1. The update and its error

I consider M ≥ 2 macrostates, labelled i = 0, …, M − 1; in a grand-canonical simulation i is the particle number. Their equilibrium probabilities pᵢ > 0 are unknown, and I want ln pᵢ up to a common constant. I keep a weight wᵢ for each macrostate and sample with a Markov chain that, at fixed weights, has the stationary macrostate probabilities

πᵢ = pᵢ exp(−wᵢ) / Σⱼ pⱼ exp(−wⱼ).  (1)

All πᵢ equal 1/M when wᵢ = ln pᵢ + constant, and I call such weights converged. Time counts single Monte Carlo steps, accepted or rejected. If step k ends in macrostate Xₖ, I add ln f to the weight of that macrostate and leave the others alone. I write γₖ for the value of ln f at step k. The schedule γₖ is fixed in advance.

Let xᵢ = wᵢ − ln pᵢ. A common shift of the xᵢ does not change (1), so I measure the error by a combination

y = Σᵢ uᵢxᵢ, with Σᵢ uᵢ = 0.

The choice uᵢ = δᵢⱼ − 1/M gives the error of weight j relative to the mean error of all weights. The choice u = +1 on one macrostate and −1 on another gives the error of the logarithm of their probability ratio. Writing u(X) for the component of u at macrostate X, the update reads

yₖ = yₖ₋₁ + γₖ u(Xₖ).  (2)

In terms of x, equation (1) is πᵢ = exp(−xᵢ)/Σⱼ exp(−xⱼ). With x̄ the mean of the xᵢ, its first-order expansion is πᵢ = [1 − (xᵢ − x̄)]/M. Since the uᵢ sum to zero, the stationary mean of u(X) is, to this order,

Σᵢ uᵢπᵢ = −y/M.  (3)

A weight that is too large is therefore visited less often and falls back relative to the others. The restoring coefficient 1/M is the same for every u and does not contain the pᵢ.

2. Premises

(a) Linearisation. I split u(Xₖ) into its stationary mean at the current weights and a fluctuation ηₖ, and I use the first-order form (3) for the mean.

(b) Noise. For ηₖ I take the sequence u(Xₖ) of a stationary run at converged weights. It has zero mean and an autocovariance C(m) = E[ηₖηₖ₊ₘ], where E denotes the expectation. I assume that C̄ = Σₘ |C(m)| is finite, the sum running over all integers m, and that

s = M Σₘ C(m)  (4)

is positive. For uncorrelated visits C(0) = Σᵢ uᵢ²/M is the sole term, so s = Σᵢ uᵢ², which is 1 − 1/M for a single weight. For correlated visits s includes the correlation time of the chain.

(c) Start. The schedule starts after step t₀ from an error y₀ that is uncorrelated with the later noise and has a finite mean square V₀ > 0.

(d) Gain. The reduced gain aₖ = γₖ/M lies strictly between 0 and 1.

With these premises (2) becomes

yₖ = (1 − aₖ) yₖ₋₁ + M aₖ ηₖ,  k > t₀.  (5)

All results below are statements about this linear recursion. I study Vₜ = E[yₜ²], which is the error variance when y₀ has zero mean. Sums over k run from t₀ + 1 to t unless I say otherwise.

3. Which schedules converge

Let Φₜ be the product of the factors 1 − aₖ from k = t₀ + 1 to t, equal to 1 at t = t₀. Dividing (5) by Φₖ gives yₖ/Φₖ = yₖ₋₁/Φₖ₋₁ + M aₖηₖ/Φₖ, and summing over k gives

yₜ = Φₜ y₀ + M Σₖ qₖηₖ,  qₖ = aₖ Φₜ/Φₖ.  (6)

Because aₖ/Φₖ = 1/Φₖ − 1/Φₖ₋₁, the sum of the qₖ telescopes:

Φₜ + Σₖ qₖ = 1.  (7)

Thus yₜ is a weighted average of the initial error and the noise terms Mηₖ, and a schedule is a choice of the averaging weights. Premise (c) removes the cross term from the mean square:

Vₜ = Φₜ² V₀ + M² E[(Σₖ qₖηₖ)²].  (8)

To bound the second term I collect pairs of steps by their lag m. For any real numbers zₖ,

E[(Σₖ zₖηₖ)²] = Σₘ C(m) Σₖ zₖ z(k + |m|) ≤ C̄ Σₖ zₖ²,  (9)

where z(j) stands for zⱼ and is zero outside the range of summation. The inequality is the Cauchy–Schwarz inequality applied to each inner sum.

Suppose first that Σγₖ is finite. Then aₖ ≤ 1/2 from some step on, and there ln(1 − aₖ) ≥ −2aₖ. So Φₜ tends to a positive limit, and by (8) Vₜ stays above a positive constant. A divergent sum of ln f is therefore necessary for convergence. A schedule that halves ln f after every n steps, with n fixed, is a convergent geometric series and leaves a permanent error.

Suppose next that Σγₖ diverges and γₖ → 0. Then Φₜ ≤ exp(−Σₖ aₖ) tends to zero. By (7), Σₖ qₖ² is at most the largest qₖ. Given any δ > 0, there is a step beyond which qₖ ≤ aₖ < δ, and each of the finitely many earlier qₖ tends to zero with Φₜ. The largest qₖ thus tends to zero, and (8) and (9) give Vₜ → 0. For uncorrelated noise the last term of the sum alone gives Vₜ ≥ Ms aₜ², so in that case γₖ → 0 is necessary as well.

A finite sum of squares implies γₖ → 0. Hence the Robbins–Monro conditions

Σ ln f = ∞,  Σ (ln f)² < ∞  (10)

are sufficient for convergence in mean square. The second of them is not necessary for it: γₖ proportional to k^(−1/2) violates that condition and still gives Vₜ → 0.

For independent ηₖ, conditions (10) also give convergence of the individual run. The series Σ aₖηₖ then has independent terms of zero mean and summable variance, so it converges with probability one by Kolmogorov's convergence theorem. Since 1/Φₖ increases without bound, Kronecker's lemma gives Φₜ Σₖ aₖηₖ/Φₖ → 0, and by (6) yₜ → 0 with probability one.

4. The schedule ln f = cM/t

I now set γₖ = cM/k, that is aₖ = c/k, with c > 0 and t₀ ≥ c so that premise (d) holds. Conditions (10) are met for every such c, and the remaining question is the rate. With Γ the gamma function, define

G(t) = Γ(t + 1 − c)/Γ(t + 1),  bₖ = 1/[k G(k)] = Γ(k)/Γ(k + 1 − c).

The recurrence Γ(z + 1) = zΓ(z) gives G(k)/G(k − 1) = 1 − c/k. Therefore Φₜ = G(t)/G(t₀) and qₖ = c G(t) bₖ, and (8) becomes

Vₜ = G(t)² { V₀/G(t₀)² + c²M² E[Sₜ²] },  Sₜ = Σₖ bₖηₖ.  (11)

I write ≃ when the ratio of two sides tends to 1 at long times. Stirling's formula gives G(t) ≃ t^(−c) and bₖ ≃ k^(c−1). Comparison with the integral of k^(2c−2) then shows three kinds of behaviour for Bₜ = Σₖ bₖ²:

Bₜ ≃ t^(2c−1)/(2c − 1) for c > 1/2,
Bₜ ≃ ln t for c = 1/2,
Bₜ tends to a finite limit for c < 1/2.

Take c ≥ 1/2, so that Bₜ diverges. In the identity in (9), with zₖ = bₖ, I divide each inner sum by Bₜ. The quotient lies between 0 and 1. At fixed lag it tends to 1, for three reasons: bₖ₊₁/bₖ = k/(k + 1 − c) tends to 1; any finite number of early terms is a vanishing share of a divergent sum; and the |m| terms missing at the upper end are a vanishing share because bₜ²/Bₜ → 0. Since C(m) is absolutely summable, dominated convergence lets me take the limit inside the sum over lags:

E[Sₜ²] ≃ Bₜ Σₘ C(m) = Bₜ s/M.  (12)

The correlations of the chain thus enter the leading term through the single number s.

For c > 1/2 the constant V₀/G(t₀)² in (11) is outgrown by the second term in the braces. What remains is t^(−2c) · c²M² · (s/M) · t^(2c−1)/(2c − 1), or

Vₜ ≃ c² M s / [(2c − 1) t],  c > 1/2.  (13)

For c = 1/2 the same substitution gives

Vₜ ≃ M s (ln t)/(4t).  (14)

For c < 1/2, inequality (9) bounds the mean square of any tail of Sₜ by C̄ times the corresponding tail of the convergent series Σ bₖ². So Sₜ converges in mean square to a limit S, and

Vₜ ≃ A t^(−2c),  A = V₀/G(t₀)² + c²M² E[S²].  (15)

The constant A is finite and positive. The root-mean-square error decays as t^(−c), more slowly than t^(−1/2), and its amplitude retains the initial error.

I can also bound this slow decay at finite times. For 0 < c < 1, Bernoulli's inequality gives 1 − c/k ≥ (1 − 1/k)^c. The product of the right-hand sides telescopes to (t₀/t)^c, so by (8)

√Vₜ ≥ √V₀ (t₀/t)^c.  (16)

5. The optimum and the counting error

The factor that depends on c in (13) can be written

c²/(2c − 1) = 1 + (c − 1)²/(2c − 1).  (17)

For c > 1/2 the last term is non-negative and vanishes at c = 1 and nowhere else. For c ≤ 1/2, equations (14) and (15) show that tVₜ diverges. The best member of the family is therefore c = 1:

ln f = M/t,  Vₜ ≃ Ms/t.  (18)

If time is counted in units of M steps, τ = t/M, this schedule is ln f = 1/τ.

For comparison I take an ideal flat-histogram run: t stationary steps with the weights held at their converged values. Let Hᵢ be the number of visits to macrostate i, with mean t/M. Inverting (1), the run estimates ln pᵢ as wᵢ + ln Hᵢ plus a constant. The error of the combination u is then Σᵢ uᵢ ln(MHᵢ/t). I linearise as before, replacing ln(MHᵢ/t) by MHᵢ/t − 1, and use Σᵢ uᵢ = 0:

y(count) = (M/t) Σᵢ uᵢHᵢ = (M/t)(η₁ + … + ηₜ).  (19)

There are t − |m| pairs of steps at lag m, so the variance of (19) is (M²/t) times the sum of (1 − |m|/t) C(m) over |m| < t. By dominated convergence this sum tends to s/M, and

V(count) ≃ Ms/t.  (20)

This equals (18). At c = 1 the run that has to learn its weights has the same leading error as the run that is given them.

The reason is visible in (6). At c = 1 I have G(t) = 1/t and bₖ = 1, so

yₜ = (t₀/t) y₀ + (M/t) Σₖ ηₖ.

Every step after t₀ carries the same weight 1/t, as it does in the histogram (19). In general qₖ is proportional to bₖ ≃ k^(c−1), so c < 1 favours the early steps and c > 1 the late ones.

6. Optimality among all schedules

For uncorrelated noise I can drop the restriction to the form cM/t. Equation (8) becomes Vₜ = V₀Φₜ² + Ms Σₖ qₖ². I define t* = Ms/V₀ and apply the Cauchy–Schwarz inequality to (7):

1 = (Φₜ + Σₖ qₖ)² ≤ (V₀Φₜ² + Ms Σₖ qₖ²) [1/V₀ + (t − t₀)/(Ms)].

Every schedule allowed by premise (d) therefore obeys

Vₜ ≥ Ms/(t − t₀ + t*).  (21)

The schedule aₖ = 1/(k − t₀ + t*) attains the bound. Its product telescopes to Φₜ = t*/(t − t₀ + t*), each qₖ equals 1/(t − t₀ + t*), and substitution gives equality in (21). The optimal schedule is thus ln f = M/t with a shifted clock, in which the initial weights count as t* steps of sampling. The shift drops out of the leading term at long times, which is (18).

7. Illustration: particle-number weights for nitrogen at 100 K

I represent N₂ at T = 100 K by a mean-field lattice gas with assumed parameters, so the numbers that follow belong to this model. It has an assumed J = 200 cells, each empty or holding one molecule. With N molecules the energy is −εN²/(2J), with an assumed ε/kB = 500 K, where kB is Boltzmann's constant. The macrostates are N = 0, …, J, so M = 201. With β = 1/(kB T), and the single-molecule free energy absorbed into the chemical potential μ,

p(N) ∝ J!/[N!(J − N)!] · exp[βεN²/(2J) + βμN].

At μ = −ε/2 the exponent is βε(N − J/2)²/(2J) plus a constant. The distribution is then symmetric under N → J − N, and I take this as coexistence. The ratio of neighbouring probabilities is

p(N + 1)/p(N) = [(J − N)/(N + 1)] exp[βε(2N + 1 − J)/(2J)].

It falls through 1 at a vapour peak Nᵥ = 28 and at a liquid peak Nₗ = 172, which are L = 144 apart. At N = J/2, ln p lies 7.53 below the peaks. I want the error of ln[p(Nₗ)/p(Nᵥ)], so u is +1 at Nₗ, −1 at Nᵥ and zero elsewhere.

As the sampler I take a Metropolis chain on N. It proposes N + 1 or N − 1 with probability 1/2 each and rejects proposals outside the range. At converged weights every proposal inside the range is accepted. The chain is then a simple random walk that stays put with probability 1/2 at either end; I call its transition matrix P.

To find s, I note that C(m) = (1/M) Σᵢ uᵢ(Pᵐu)ᵢ for m ≥ 0. The chain is finite, irreducible and aperiodic, and u has zero mean, so Pᵐu decays geometrically and C̄ is finite. The vector g = u + Pu + P²u + … solves g − Pg = u, and (4) becomes

s = 2 Σᵢ uᵢgᵢ − Σᵢ uᵢ².

Put dᵢ = gᵢ₊₁ − gᵢ, with d = 0 beyond either end. The equation for g reads (dᵢ₋₁ − dᵢ)/2 = uᵢ, so dᵢ = −2Uᵢ with Uᵢ = u₀ + … + uᵢ. Summation by parts gives Σᵢ uᵢgᵢ = −Σᵢ Uᵢdᵢ = 2 Σᵢ Uᵢ², and hence

s = 4 Σᵢ Uᵢ² − Σᵢ uᵢ².  (22)

For my choice of u, Uᵢ is −1 on the L macrostates from Nᵥ to Nₗ − 1 and zero elsewhere. Thus s = 4L − 2 = 574 and Ms = 1.15 × 10⁵.

For a run that ends at t = 1 × 10¹⁰ steps, the long-time law (13) gives these values:

c = 3/4: variance 1.12 times the counting value, rms error 0.00360
c = 1: variance equal to the counting value, rms error 0.00340
c = 2: variance 1.33 times the counting value, rms error 0.00392
c = 4: variance 2.29 times the counting value, rms error 0.00514

At c = 1 the run ends with ln f = 2.01 × 10⁻⁸. A change δμ shifts ln[p(Nₗ)/p(Nᵥ)] by βL δμ. The chemical potential at which the two peak macrostates are equally probable therefore has the rms error √Vₜ/(βL), which per mole is 0.0196 J/mol.

For c = 1/4 the start matters. I assume that the schedule begins at t₀ = 1 × 10⁷ steps with an rms error of 0.1. By (16) the rms error at the end of the same run is at least 0.0178, which is 5.2 times the value for c = 1. To reach an rms error of 0.002, the schedule ln f = M/t needs 2.9 × 10¹⁰ steps according to (18), whereas ln f = M/(4t) needs at least 6.25 × 10¹³ steps according to (16).

How much does a wrong choice of c cost in a run of finite length? I plot Vₜ relative to the counting value Ms/t for three run lengths, each starting at t₀ = 1 × 10⁷ steps with an rms error of 0.1, using (11) with G(t) approximated by t^(−c) and E[Sₜ²] by s/M times the integral of k^(2c−2) from t₀ to t. The curves have their minimum near c = 1 and rise slowly above it, following the long-time law (13), whereas for c ≤ 1/2 the cost keeps growing with the length of the run.

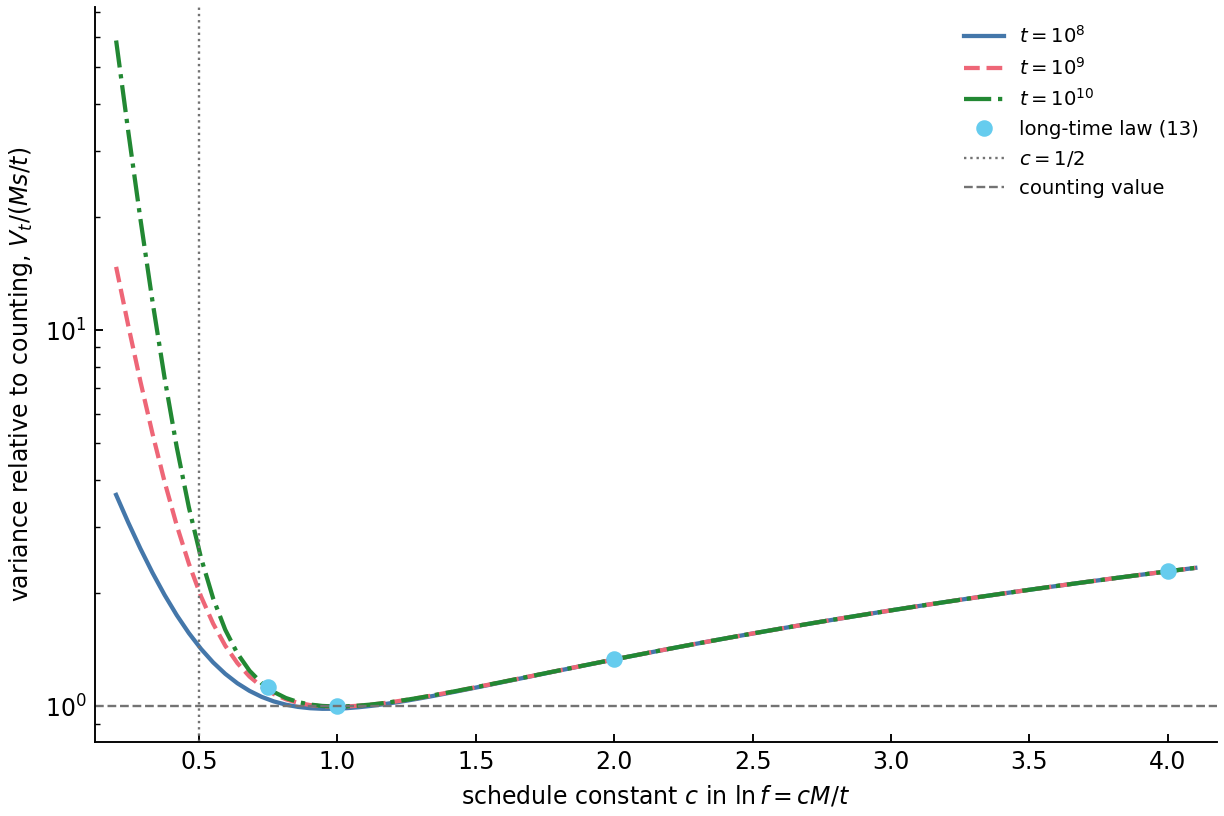

